\section*{Office hours: an overlay drift that slows down}

\textbf{Student:} You gave me a rule for the gain of an exponentially weighted overlay controller. With a drift $b$ per lot and measurement noise of standard deviation $s$, the best gain is $(4b^2/s^2)^{1/3}$ when $b/s$ is small. My drift is a wafer scaling that comes from the ageing of a nitride deposition chamber, and it slows down after each chamber clean. Why should I trust a rule with a single number $b$ in it?

\textbf{Lecturer:} Let us find the line that needs a constant $b$. Let $x_n$ be the true wafer scaling of lot $n$, expressed as the displacement at the wafer edge. The controller holds an estimate $a_n$, made from earlier lots, and applies it as the correction for lot $n$. The overlay error left on the lot is $d_n=x_n-a_n$. After exposure the lot is measured, and adding back the applied correction gives $y_n=x_n+e_n$. The noise $e_n$ has zero mean and variance $s^2$, and is uncorrelated from lot to lot. The measurement arrives before the next lot is exposed, and the update is
\begin{equation}
a_{n+1}=a_n+L\,(y_n-a_n),\qquad 0<L<1 .
\label{update}
\end{equation}

\textbf{Student:} So far nothing is said about the drift.

\textbf{Lecturer:} Right. Write $b_n=x_{n+1}-x_n$ for the step from one lot to the next, whatever it is. Subtracting (\ref{update}) from $x_{n+1}=x_n+b_n$ gives
\begin{equation}
d_{n+1}=(1-L)\,d_n+b_n-L\,e_n .
\label{error}
\end{equation}
The error $d_n$ contains noise from earlier lots alone, so it is uncorrelated with $e_n$. The stationary variance $v$ of $d_n$ therefore obeys $v=(1-L)^2v+L^2s^2$, which gives
\begin{equation}
v=\frac{L\,s^2}{2-L}.
\label{noise}
\end{equation}

\textbf{Student:} The steps $b_n$ dropped out of that.

\textbf{Lecturer:} They did, because they are not random here. The noise term survives any drift law. The mean $m_n$ of $d_n$ is the part that feels the drift:
\begin{equation}
m_{n+1}=(1-L)\,m_n+b_n .
\label{mean}
\end{equation}
Here the assumption enters. If $b_n=b$ for every lot, the mean settles where $m_{n+1}=m_n$, and this gives the lag $m=b/L$. The mean-square error is then
\begin{equation}
J_0(L)=\frac{b^2}{L^2}+\frac{L\,s^2}{2-L}.
\label{J0}
\end{equation}
Setting its derivative to zero gives the best gain $L_*$ for constant drift:
\begin{equation}
L_*^3=\frac{b^2}{s^2}\,(2-L_*)^2 .
\label{Lstar}
\end{equation}
For small $b/s$ the gain is small, the bracket tends to 2, and $L_*$ tends to your cube root, which I call $L_0=(4b^2/s^2)^{1/3}$.

\textbf{Student:} And if $b_n$ changes, there is no settled value to solve for.

\textbf{Lecturer:} Then we unroll (\ref{mean}) instead. Let the clean come just before lot 0, and let the estimate be correct at that lot, so $d_0=0$. For a later lot $N$,
\begin{equation}
m_N=\sum_{k=0}^{N-1}(1-L)^k\,b_{N-1-k}.
\label{unrolled}
\end{equation}
The lag is a weighted sum of past steps, and a step that lies $k$ lots further back has weight $(1-L)^k$. Call the latest step $b=b_{N-1}$, and suppose that the steps change slowly, by $c$ per lot, so that $b_{N-1-k}=b-kc$ over the lots that carry weight. For large $N$ the two sums needed are $\sum(1-L)^k=1/L$ and $\sum k(1-L)^k=(1-L)/L^2$. Hence
\begin{equation}
m_N=\frac{1}{L}\left[\,b-c\,\frac{1-L}{L}\right].
\label{firstlag}
\end{equation}

\textbf{Student:} The square bracket looks like the drift at an earlier time.

\textbf{Lecturer:} That is its meaning. The ratio of the two sums, $(1-L)/L$, is the mean age of the steps in the controller's memory. To first order the lag is the constant-drift lag, computed with the drift as it was one mean age ago. When the drift slows, $c$ is negative and the lag is larger than $b/L$. When the drift speeds up, the lag is smaller.

\textbf{Student:} I would like numbers for my chamber before I believe that this matters.

\textbf{Lecturer:} We have no measured drift, so we take a model chamber. Its scaling relaxes towards a final value as $e^{-n/\tau}$, where $n$ counts lots since the clean, with an assumed ageing time $\tau$ of 50 lots. We look at the lot with $N$ equal to 40, also assumed. At that lot the assumed drift $b$ is 0.1 nm per lot at the edge of a wafer of radius 150 mm, which is a scaling of 0.667 parts per billion per lot. The assumed noise $s$ is 2 nm at the same edge. Everything that follows in numbers belongs to this model.

\textbf{Student:} Then the constant-drift rule gives what?

\textbf{Lecturer:} Equation (\ref{Lstar}) gives $L_*$ equal to 0.201, and the cube root gives $L_0$ equal to 0.215. At $L_*$ the constant-drift lag is 0.498 nm, and the root-mean-square error is 0.833 nm.

\textbf{Student:} But with your ageing law the first step after the clean was 0.218 nm. The drift has fallen by more than half since then. How can a first-order correction cope with that?

\textbf{Lecturer:} Because the controller has forgotten those early steps. At $L_*$ the mean age is 3.98 lots, and that is the time to compare with $\tau$. The exponential law has $c=-b/\tau$ to first order in $1/\tau$, so (\ref{firstlag}) becomes
\begin{equation}
m_N=\frac{b}{L}\left[1+\frac{1-L}{L\,\tau}\right].
\label{explag}
\end{equation}
The second term in the bracket is 7.96 per cent.

\textbf{Student:} You replaced an exponential by a straight line. What if I keep the exponential?

\textbf{Lecturer:} Then $b_{N-1-k}=b\,e^{k/\tau}$, and (\ref{unrolled}) is a geometric series:
\begin{equation}
m_N=b\,\frac{1-\left[(1-L)e^{1/\tau}\right]^N}{1-(1-L)e^{1/\tau}} .
\label{exactlag}
\end{equation}
At $L_*$ the power in the numerator is 0.0285 per cent of 1, and we drop it from here on. The noise variance also starts from zero at the clean, and its missing fraction $(1-L)^{2N}$ is smaller still, because $1-L$ is less than $e^{1/\tau}$. The lag from (\ref{exactlag}) then exceeds $b/L_*$ by 8.74 per cent. The difference from the first-order figure is the effect of higher powers of $1/\tau$.

\textbf{Student:} Fine, the lag is larger than the rule says. So I put a larger $b$ into the cube root. I have the total scaling change since the clean, so I divide by the number of lots and use the average drift.

\textbf{Lecturer:} Try it. The average is 0.152 nm per lot, and with it (\ref{Lstar}) gives a gain of 0.259. We judge that gain by the error at lot $N$,
\begin{equation}
J(L)=\frac{b^2}{\left[1-(1-L)e^{1/\tau}\right]^2}+\frac{L\,s^2}{2-L},
\label{J}
\end{equation}
where $(1-L)e^{1/\tau}<1$. Your gain gives $J$ equal to 0.763 nm$^2$. Leaving the gain at $L_*$ gives 0.740 nm$^2$, which is lower. The average gives equal weight to steps that the controller has forgotten.

\textbf{Student:} Then I use the drift one mean age ago. You said yourself that this is what the lag contains.

\textbf{Lecturer:} That is closer, and it still misses a piece. Take small gains, where the mean age is $1/L$. Your recipe multiplies $b$ by $1+1/(L_0\tau)$. The cube root depends on $b$ as $b^{2/3}$, so the recipe raises the gain from $L_0$ to $L_0+2/(3\tau)$. Now minimise the error itself. For small $L$ and small $1/\tau$ the denominator in (\ref{J}) is $(L-1/\tau)^2$ and the noise term is $Ls^2/2$. The minimum lies where
\begin{equation}
\left(L-\frac1\tau\right)^3=\frac{4b^2}{s^2},
\qquad\text{so}\qquad
L=L_0+\frac1\tau .
\label{simple}
\end{equation}

\textbf{Student:} Why does my recipe lose a third of the shift?

\textbf{Lecturer:} You held the mean age fixed while you chose the gain. A larger gain also shortens the memory, so the controller sees a more recent and smaller drift. That is an extra reward for raising $L$, and it supplies the missing $1/(3\tau)$.

\textbf{Student:} My gain is not that small, though. Does the shift stay at $1/\tau$?

\textbf{Lecturer:} We can keep the gain finite and expand in $\varepsilon=1/\tau$ alone. The derivative of (\ref{J}) vanishes when
\begin{equation}
\frac{b^2e^{\varepsilon}}{\left[1-(1-L)e^{\varepsilon}\right]^3}=\frac{s^2}{(2-L)^2}.
\label{stationary}
\end{equation}
At $\varepsilon=0$ this is (\ref{Lstar}). Put $L=L_*+\delta$, take the logarithm of both sides and keep first-order terms. The square bracket changes from $L_*$ to $L_*+\delta-\varepsilon(1-L_*)$, so
\begin{equation}
\varepsilon-\frac{3\left[\delta-\varepsilon(1-L_*)\right]}{L_*}=\frac{2\delta}{2-L_*}.
\end{equation}
Solving for $\delta$ gives the first correction to the best gain:
\begin{equation}
\delta=\frac{1}{\tau}\,\frac{(3-2L_*)(2-L_*)}{6-L_*}.
\label{shift}
\end{equation}
The fraction tends to 1 for small $L_*$, in agreement with (\ref{simple}). In our model it is 0.806, so the gain rises by 0.0161 to 0.217. A direct minimisation of (\ref{J}) gives 0.217.

\textbf{Student:} Wait. The plain cube root gave 0.215 at the start. That is almost the corrected answer! So the rule was right all along?

\textbf{Lecturer:} Two errors cancel. The cube root replaces $2-L$ by 2 in (\ref{Lstar}). Without that replacement, $L_*(1-L_*/2)^{-2/3}=L_0$, and expanding for small gain gives $L_*=L_0-L_0^2/3$ to second order. So the cube root lies too high by about $L_0^2/3$ for a constant drift, while slowing raises the best gain by about $1/\tau$. To this order the two cancel when $\tau=3/L_0^2$, which is 64.6 lots here. The first error depends on $b/s$ and the second on the ageing time, so nothing ties them together. Make the ageing time four times longer with the same $b$ and $s$, and the best gain becomes 0.205, while the cube root stays where it was.

\textbf{Student:} Suppose I do retune to the corrected gain. Do I get back the error I had budgeted for constant drift?

\textbf{Lecturer:} Most of the increase stays. The constant-drift budget was $J_0(L_*)$, equal to 0.694 nm$^2$. With slowing drift and the old gain, the error is 0.740 nm$^2$, an increase of 6.52 per cent. With the best gain it is 0.734 nm$^2$. Retuning recovers 12.9 per cent of the increase.

Retuning the gain from $L_*$ to its best value for slowing drift is a move along the upper curve of the figure, which shows the mean-square errors $J_0(L)$ and $J(L)$ against the gain, with $b$ fixed at 0.1 nm per lot, $s$ at 2 nm and, for the slowing drift, $\tau$ at 50 lots. The slowing lifts the curve and shifts its minimum to the right. Between the two marked gains the upper curve is nearly flat, so the move lowers the error only slightly and leaves it well above the minimum for constant drift.

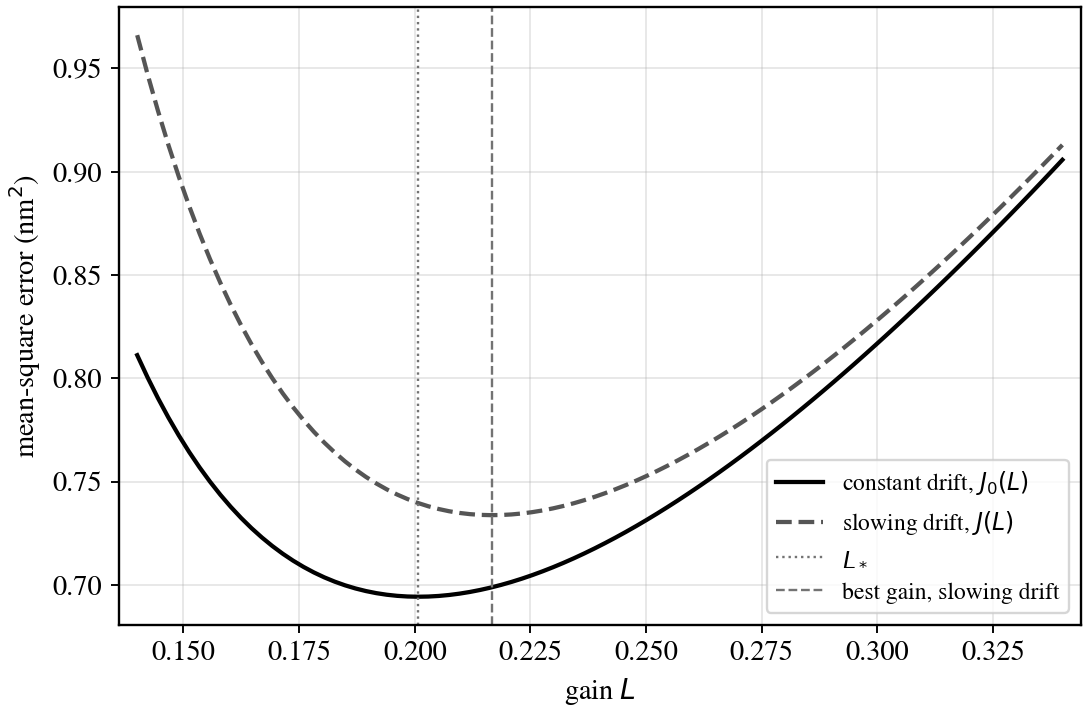

\textbf{Student:} That seems a poor return for all the algebra. Is it an accident of your numbers?

\textbf{Lecturer:} The order in $1/\tau$ explains it. At $L_*$ the constant-drift error has zero slope in $L$, so a gain shift proportional to $1/\tau$ changes the error at order $1/\tau^2$. The increase itself is of order $1/\tau$, and it is the same with or without retuning at that order. Differentiate (\ref{J}) with respect to $\varepsilon$ at fixed gain, set $\varepsilon=0$, and use (\ref{Lstar}) to remove $b$:
\begin{equation}
\Delta J=\frac{2b^2(1-L_*)}{L_*^3\,\tau}
=\frac{2s^2}{\tau}\,\frac{1-L_*}{(2-L_*)^2}.
\label{cost}
\end{equation}
For small gain this tends to $s^2/(2\tau)$.

\textbf{Student:} The drift has disappeared from the limit. How can the cost of a slowing drift not depend on the drift?

\textbf{Lecturer:} Look at the small-gain problem again. By (\ref{simple}), the best controller raises its gain by $1/\tau$, and this makes $L-1/\tau$ equal to $L_0$. The lag is then $b/L_0$, the same as for constant drift. The price is the extra noise let in by the higher gain, $s^2/2$ times $1/\tau$. The drift fixes where the gain starts, and the ageing time fixes how far it has to move.

\textbf{Student:} And for my chamber?

\textbf{Lecturer:} Equation (\ref{cost}) gives 0.0395 nm$^2$, and the full calculation with the retuned gain gives 0.0395 nm$^2$. In root-mean-square terms, the error at the wafer edge goes from 0.8333 nm to 0.8567 nm.

\textbf{Student:} So if I want to know whether the constant-drift assumption is safe, which ratio do I check?

\textbf{Lecturer:} The mean age divided by the ageing time, $(1-L)/(L\tau)$. It is the relative correction to the lag in (\ref{explag}), and the expansion rests on its being small. Beyond that we have used white noise, a measurement that arrives before the next lot, a gain held fixed since the clean, and a clean far enough back for the early steps to be forgotten.

\textbf{Student:} ``Held fixed'' bothers me. The drift at lot $N$ is smaller than it was ten lots earlier, so the best gain would have been different then.

\textbf{Lecturer:} It would have been larger. In (\ref{simple}) the term $1/\tau$ stays the same throughout the ageing, while $L_0$ follows $b^{2/3}$ and so falls as $e^{-2n/(3\tau)}$. The gain we found is the best fixed gain for the error at the chosen lot. For the error summed over a whole cleaning cycle, you would add (\ref{J}) over the lots, each with its own $b$ and with the start-up terms restored, and minimise the sum.